\section*{Margin comments on adsorbate conservation at a moving plating surface}

\paragraph{Conventions.}
The surface of the deposit is $\mathbf r(u^1,u^2,t)$, and its unit normal $\mathbf n$ points from the metal into the electrolyte. The growth speed $V$ is measured along $\mathbf n$ and is positive for deposition. A normal trajectory is a path with velocity $V\mathbf n$. The labels $u^1,u^2$ are constant on each such path, and $d/dt$ is the derivative at fixed labels. The coverage $\theta$ is the number of adsorbed molecules per area divided by a constant site density $\Gamma$. The source $S$ is the number of molecules adsorbed minus the number desorbed, per area and time, divided by $\Gamma$. The surface is piecewise smooth, and a kink is a line across which $\mathbf n$ jumps. Differential equations refer to the parts without kinks.

\subsection*{1. Beside the factor $KV$: its sign, and the absent gradient of $V$}

\textbf{Problem.} A surface element has the area $J\,du^1du^2$, where $J=\sqrt{\det g}$ and $g_{ij}=\partial_i\mathbf r\cdot\partial_j\mathbf r$. Define the sum of the principal curvatures by
\begin{equation}
K=\kappa_1+\kappa_2=g^{ij}b_{ij},\qquad
b_{ij}=-\partial_i\mathbf r\cdot\partial_j\mathbf n=\mathbf n\cdot\partial_i\partial_j\mathbf r ,
\end{equation}
with $g^{ij}$ the inverse of $g_{ij}$ and repeated indices summed. Find $dJ/dt$ when $V$ varies along the surface, and find the sign of $K$ in a cavity.

\textbf{Solution.} Since $d\mathbf r/dt=V\mathbf n$, a tangent vector changes at the rate $(\partial_iV)\mathbf n+V\partial_i\mathbf n$. The first term is perpendicular to every tangent and drops out of the scalar products in $g_{ij}$, which leaves $dg_{ij}/dt=-2Vb_{ij}$. Jacobi's formula for the derivative of a determinant then gives
\begin{equation}\label{area}
\frac{dJ}{dt}=\frac J2\,g^{ij}\frac{dg_{ij}}{dt}=-KVJ .
\end{equation}
On the wall of a spherical cavity of radius $R$ centred at the origin, $\mathbf n=-\mathbf r/R$. Hence $b_{ij}=g_{ij}/R$ and $K=2/R$. A cylindrical cavity has one straight direction, so $K=1/R$. Thus $K$ is positive for a concave deposit, which loses area as it grows. On a convex bump the normal is reversed and $K$ is negative.

\subsection*{2. Beside the word ``floats'': what is conserved}

\textbf{Problem.} Assume that the adsorbate is neither buried in the metal nor consumed, and that it has no lateral flux relative to the normal trajectories. Derive the equation for $\theta$.

\textbf{Solution.} Take a patch $P$ of fixed labels. It holds $\Gamma\int_P\theta J\,du^1du^2$ molecules. Its edge moves along normal trajectories, so no molecule crosses the edge, and none is left behind in the metal. The number therefore changes by exchange with the electrolyte alone:
\begin{equation}
\frac{d}{dt}\int_P\theta J\,du^1du^2=\int_P SJ\,du^1du^2 .
\end{equation}
The patch is arbitrary, so
\begin{equation}\label{content}
\frac{d(\theta J)}{dt}=SJ .
\end{equation}
Expanding the product and inserting Eq.~\eqref{area} yields
\begin{equation}\label{main}
\boxed{\;\frac{d\theta}{dt}=KV\theta+S\;}
\end{equation}
The term $KV\theta$ adds no molecules: it expresses the change of the area that they share. For $S=0$ the conserved quantity is $\theta J$. No relation between $V$ and $\theta$ entered the derivation, so Eq.~\eqref{main} holds for any growth law under the stated premises.

\subsection*{3. Beside $d/dt$: the derivative is not taken at a fixed position}

\textbf{Problem.} The metal fills $y<h(x,t)$, and nothing depends on the third coordinate. Rewrite Eq.~\eqref{main} for $\theta(x,t)$, with subscripts $x$ and $t$ denoting partial derivatives.

\textbf{Solution.} Put $w=\sqrt{1+h_x^2}$. Then $\mathbf n=(-h_x,1)/w$, $K=h_{xx}/w^3$ and $h_t=Vw$. A normal trajectory moves sideways with $dx/dt=-Vh_x/w$, and the chain rule gives
\begin{equation}
\theta_t-\frac{Vh_x}{w}\,\theta_x=KV\theta+S .
\end{equation}
From $w_t=h_x(Vw)_x/w$ follows $w_t-(Vh_x)_x=-KVw$, so the same equation has the conservation form
\begin{equation}
(\theta w)_t-(\theta Vh_x)_x=Sw .
\end{equation}
On a straight inclined face with $S=0$, each trajectory keeps its coverage. A nonuniform coverage nevertheless changes at fixed $x$, because different trajectories pass through that value of $x$ in turn.

\subsection*{4. Beside the word ``coverage'': the bound $\theta\le1$}

\textbf{Problem.} A cylindrical ($m=1$) or spherical ($m=2$) cavity starts with radius $R_0$ and uniform coverage $0<\theta_0<1$, and grows inward with uniform speed. (a) Find $\theta(R)$ for $S=0$. (b) For the cylinder, with constant $V$ and $S=k(1-\theta)$, $k>0$, decide whether the adsorption law keeps $\theta$ below one.

\textbf{Solution.} (a) Here $K=m/R$ and $dR/dt=-V$. Equation~\eqref{main} becomes $d\theta/dR=-m\theta/R$, in which the speed has cancelled, and so
\begin{equation}\label{cavity}
\theta=\theta_0\left(\frac{R_0}{R}\right)^m .
\end{equation}
The sites are full at $R=R_0\theta_0^{1/m}$.

(b) With $J\propto R=R_0-Vt$, Eq.~\eqref{content} reads $d(R\theta)/dt=kR-kR\theta$. This equation is linear in $R\theta$, and its solution is
\begin{equation}
\theta=1+\frac{V/k-\left[R_0(1-\theta_0)+V/k\right]e^{-kt}}{R_0-Vt}.
\end{equation}
The coverage reaches one at
\begin{equation}
t_{\rm sat}=\frac1k\ln\left[1+\frac{kR_0(1-\theta_0)}{V}\right].
\end{equation}
Since $\ln(1+z)<z$ for $z>0$, this happens before the cavity closes at $R_0/V$. At that moment $S=0$ but $d\theta/dt=V/R>0$, so the adsorption law does not enforce the bound. Holding $\theta=1$ on a growing concave surface requires a net removal $S=-KV$. A solution obtained without such removal is valid up to the first time at which $\theta=1$.

\subsection*{5. Beside a growth law: neighbouring trajectories are coupled}

\textbf{Problem.} The cross-section of a long trench has arc length $s$, tangent $\mathbf e=(\cos\varphi,\sin\varphi)$ and normal $\mathbf n=(-\sin\varphi,\cos\varphi)$, so that $K=\partial_s\varphi$. Let $S=0$, and let the adsorbate accelerate growth according to
\begin{equation}\label{law}
V=V_b(1+\beta\theta),
\end{equation}
with positive constants $V_b$ and $\beta$. Show that disturbances travel along the profile, and find what they carry.

\textbf{Solution.} With a single label $u$ one has $\partial_u\mathbf r=J\mathbf e$ and $\partial_s=J^{-1}\partial_u$. Differentiation in time gives
\begin{equation}
\frac{dJ}{dt}\,\mathbf e+J\frac{d\varphi}{dt}\,\mathbf n=(\partial_uV)\,\mathbf n-V(\partial_u\varphi)\,\mathbf e .
\end{equation}
The tangential part repeats Eq.~\eqref{area}. The normal part is $d\varphi/dt=\partial_sV$: the gradient of $V$, absent from the area law, turns the normal. Together with Eq.~\eqref{main},
\begin{equation}\label{pair}
\frac{d\varphi}{dt}=V_b\beta\,\partial_s\theta,\qquad
\frac{d\theta}{dt}=V\theta\,\partial_s\varphi .
\end{equation}
Introduce a speed $c$ and a pure number $F$ by
\begin{equation}
c=V_b\sqrt{\beta\theta(1+\beta\theta)},\qquad
F=2\,\mathrm{arsinh}\sqrt{\beta\theta}.
\end{equation}
They satisfy $dF/d\theta=V_b\beta/c=c/(V\theta)$. Equations~\eqref{pair} thus become $d\varphi/dt=c\,\partial_sF$ and $dF/dt=c\,\partial_s\varphi$, whose sum and difference are
\begin{equation}\label{riemann}
\left(\frac{d}{dt}\mp c\,\partial_s\right)Z_\pm=0,\qquad Z_\pm=\varphi\pm F .
\end{equation}
The invariant $Z_+$ is constant on paths that run toward smaller $s$ at the speed $c$ relative to the normal trajectories, and $Z_-$ is constant on paths that run the opposite way. These paths are the characteristics. While there is no kink, the state at a point depends on the initial profile between the starting points of the two characteristics that reach it.

\subsection*{6. Beside the trench: thiolate in a rounded bottom corner}

\textbf{Problem.} In a model of a copper trench, the floating adsorbate is the thiolate derived from SPS, bis(3-sulfopropyl) disulfide. Assume that it is adsorbed before plating to a uniform coverage $\theta_0$, that $S=0$ afterwards, and that Eq.~\eqref{law} holds everywhere. The assumed parameters are $\theta_0$ = 0.05, $\beta$ = 30, $V_b$ = 1 nm/s, a trench width $W$ = 100 nm and a corner radius $R_0$ = 20 nm; all numerical results belong to this model. A quarter circle joins the wall ($\varphi=-\pi/2$) to the floor ($\varphi=0$). The walls are taken tall enough that no disturbance from the mouth reaches the corner. Find the coverage on the bisector of the corner while no kink has formed.

\textbf{Solution.} Put $a=\beta\theta_0$ and $F_0=F(\theta_0)$. The undisturbed wall and floor have $K=0$, keep the coverage $\theta_0$, and advance at $V_0=V_b(1+a)$ = 2.50 nm/s. On the arc the coverage starts to rise at the relative rate $KV=V_0/R_0$ = 0.125 s$^{-1}$.

One characteristic enters the arc from each of its ends. Between these two the state depends on the arc alone, so the surface there remains circular and obeys Eq.~\eqref{cavity} with $m=1$. Then $dR/dt=-V_b(1+aR_0/R)$, which integrates to
\begin{equation}\label{time}
t(R)=\frac1{V_b}\left[R_0-R-aR_0\ln\frac{(1+a)R_0}{R+aR_0}\right].
\end{equation}
The characteristic from the floor carries $Z_+=F_0$, and that from the wall carries $Z_-=-\pi/2-F_0$. Where they meet, $\varphi=-\pi/4$ and $F=F_0+\pi/4$. The circular part therefore vanishes on the bisector at the coverage
\begin{equation}\label{star}
\theta_*=\frac1\beta\sinh^2\left(\mathrm{arsinh}\sqrt a+\frac\pi8\right),
\end{equation}
provided that $\theta_*\le1$. The model gives $\theta_*$ = 0.128, which meets this condition. The radius is then $R_*=R_0\theta_0/\theta_*$ = 7.83 nm, and Eq.~\eqref{time} gives the time $t_*$ = 3.80 s. The speed on the bisector has risen to 4.83 nm/s. The surface there has advanced by 12.2 nm, against 9.51 nm on the undisturbed floor.

After $t_*$, every point between the two crossed characteristics receives $Z_+$ from the floor and $Z_-$ from the wall. There $\varphi=-\pi/4$ and $\theta=\theta_*$ are uniform, so a straight bevel opens. On it $K=0$, and by Eq.~\eqref{main} the enrichment stops. The coverage $\theta_*$ is independent of $R_0$, which sets the time scale through Eq.~\eqref{time}.

\subsection*{7. Beside ``no kink has formed'': checking the premise}

\textbf{Problem.} Show that the rounded corner of the model stays free of kinks beyond $t_*$.

\textbf{Solution.} Let $u$ be the initial arc length, so that $J=\theta_0/\theta$. The characteristics move through the labels at the speed $\lambda=c\theta/\theta_0$, and
\begin{equation}
\lambda_F\equiv\frac{d\lambda}{dF}=\frac{V_b\theta\,(3+4\beta\theta)}{2\theta_0}.
\end{equation}
With $D=d/dt+\lambda\partial_u$, Eq.~\eqref{riemann} and its derivative with respect to $u$ give
\begin{equation}
D\lambda=\lambda\lambda_F\,\partial_uZ_+,\qquad
D(\partial_uZ_-)=-\tfrac12\lambda_F(\partial_uZ_+-\partial_uZ_-)\,\partial_uZ_- .
\end{equation}
For $p=\sqrt\lambda\,\partial_uZ_-$ the terms containing $\partial_uZ_+$ cancel:
\begin{equation}
Dp=\frac{\lambda_F}{2\sqrt\lambda}\,p^2 .
\end{equation}
Initially $p=0$ on the straight parts and $p=\sqrt{\lambda(\theta_0)}/R_0$ on the arc. A kink requires $1/p$ to fall to zero; the condition for $Z_+$ is its mirror image.

At any point, $F-F_0$ is half the difference of the initial angles at the starting points of the two characteristics. Hence $\theta_0\le\theta\le\theta_*$. The coefficient of $p^2$ is proportional to $(3+4\beta\theta)[\theta/(1+\beta\theta)]^{1/4}$ and increases with $\theta$, so its value at $\theta_*$ bounds the rate at which $1/p$ falls. No kink forms before
\begin{equation}
t_k=\frac{2R_0}{\lambda_F(\theta_*)}\sqrt{\frac{\lambda(\theta_*)}{\lambda(\theta_0)}} .
\end{equation}
The model gives $t_k$ = 4.07 s, which exceeds $t_*$. By then the disturbance has run along the floor by $c(\theta_0)t_k$ = 7.88 nm. This is less than the distance $W/2-R_0$ = 30 nm to the middle, so the two corners are still independent.

\subsection*{8. Beside the sharp corner: conservation where $K$ is undefined}

\textbf{Problem.} Keep the thiolate model, but let the wall $x=0$ and the floor $y=0$ meet at a sharp right angle. Seek a solution in which a straight bevel of uniform coverage $\theta_1$ and speed $V_1=V_b(1+\beta\theta_1)$ grows out of the corner. Assume that the molecules swept up by its two kinks pass onto the bevel. Find $\theta_1$ and the time at which the bevels of the two bottom corners meet.

\textbf{Solution.} At a kink Eq.~\eqref{main} is replaced by the count of molecules from which it came. The floor lies at $y=V_0t$, the wall at $x=V_0t$, and the bevel at $x+y=\sqrt2\,V_1t$. The lower kink is therefore at $x_1=(\sqrt2\,V_1-V_0)t$, and the bevel has the length
\begin{equation}
L=\sqrt2\,(x_1-V_0t)=2(V_1-\sqrt2\,V_0)\,t ,
\end{equation}
which is positive for $V_1>\sqrt2\,V_0$. The normal trajectories of the floor are vertical, so the kink has collected the thiolate from a length $x_1$ of the original floor. The wall supplies the same amount, and $\theta_1L=2\theta_0x_1$. With $q=\theta_1/\theta_0$ and $v=V_1/V_0$, this balance and the growth law read
\begin{equation}
q=\frac{\sqrt2\,v-1}{v-\sqrt2},\qquad v=\frac{1+aq}{1+a}.
\end{equation}
For $v>\sqrt2$ the first relation makes $q$ fall from infinity toward $\sqrt2$, while the second makes it rise without bound. There is thus one admissible solution, the larger root of
\begin{equation}
aq^2-\left(\sqrt2-1+2\sqrt2\,a\right)q+1+a-\sqrt2=0 .
\end{equation}
The model gives $q$ = 2.85, so that $\theta_1$ = 0.143 and $V_1$ = 5.28 nm/s. This coverage is below one and above the value $\theta_*$ of Eq.~\eqref{star}, whose derivation required a profile without kinks.

The two bevels meet when $x_1=W/2$, at
\begin{equation}
t_m=\frac{W}{2(\sqrt2\,V_1-V_0)},
\end{equation}
which is 10.1 s. The walls are then still 49.6 nm apart. The bottom of the model trench has become a V-shaped groove whose faces carry 2.85 times the thiolate coverage of the walls and grow 2.11 times as fast, although no thiolate has been added since plating began.

The bevel from a sharp corner is richer in thiolate than that from a rounded one over the whole plotted range of initial coverage $\theta_0$, with $\beta$ = 30 held fixed. Both enrichment factors, $\theta_1/\theta_0$ and $\theta_*/\theta_0$, fall as $\theta_0$ rises and level off toward their limits for large $a=\beta\theta_0$, which are $1+\sqrt2$ and $e^{\pi/4}$ respectively. The curve for the rounded corner presumes a profile without kinks, which was checked only at the marked value $\theta_0$ = 0.05.

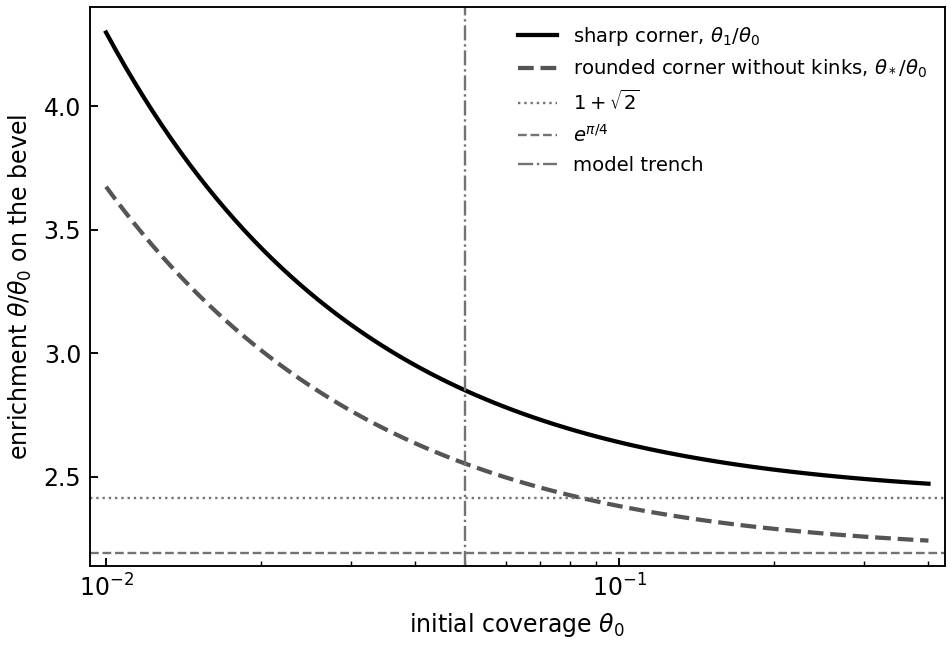

